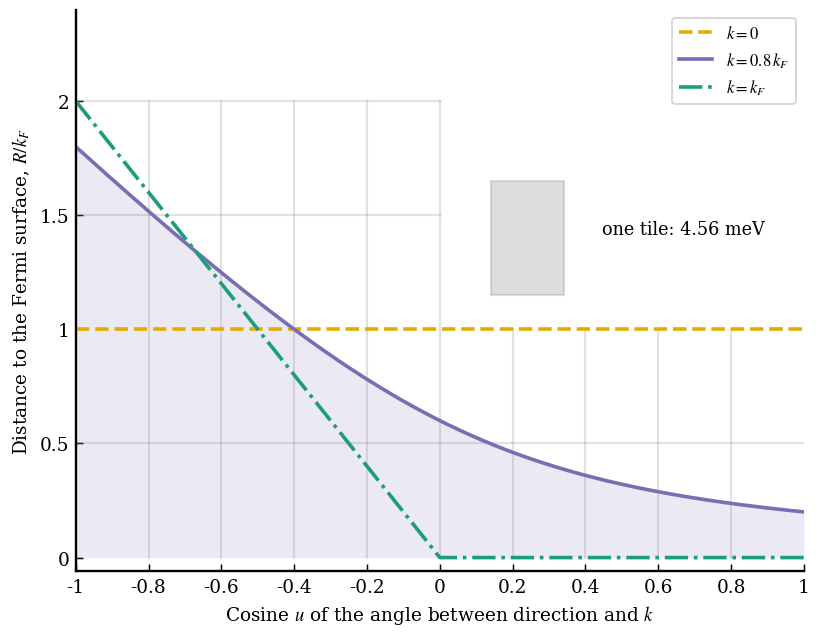

Take a uniform electron gas at zero temperature in the Hartree–Fock approximation, with isotropic valleys and rough parameters for n-type 4H-SiC at $10^{20}\ \mathrm{cm^{-3}}$. How far does exchange lower an occupied state $\mathbf k$?

Let $R$ be the distance from $\mathbf k$ to the Fermi surface in a given direction, and let the Coulomb interaction be $C/r$. In wave-vector space centred on $\mathbf k$, the volume element $q^2\,dq\,d\Omega$ cancels the $1/q^2$ of the interaction, so each direction contributes in proportion to $R$:

$$\Sigma(k)=-\frac{C}{2\pi^2}\int R\,d\Omega .$$

Nothing depends on the azimuth, so $d\Omega\to2\pi\,du$ and

$$\Sigma(k)=-\frac{Ck_F}{\pi}\,A(k),\qquad A(k)=\int_{-1}^{1}\frac{R}{k_F}\,du .$$

$A$ is the area under the curve for that $k$. Equal areas mean equal energies, which is why the grey tile can carry a value in meV.

**Test.** With $C=0.144$ eV nm and $k_F=0.996\ \mathrm{nm^{-1}}$, the state at the centre must fall by $2Ck_F/\pi=91$ meV. Count the tiles under the dashed line and multiply by 4.56 meV. For a state on the Fermi surface, the dash-dotted triangle has half that area, so the shift is half as large.

**Estimate.** Now find the shift at $k=0.8\,k_F$. Count the whole tiles in the shaded region, then join the fragments along the blue curve into further tiles. Within counting error, your total lies midway between the other two.

Exchange therefore raises the energy by as much over the last fifth of the Fermi radius as over the first four fifths: its mean slope there is about four times larger. This steepening ends in a logarithmically infinite slope at $k_F$, a product of the unscreened interaction. Screening removes the divergence, and at this density correlation also changes the energies appreciably, so your tile count gives the exchange part alone.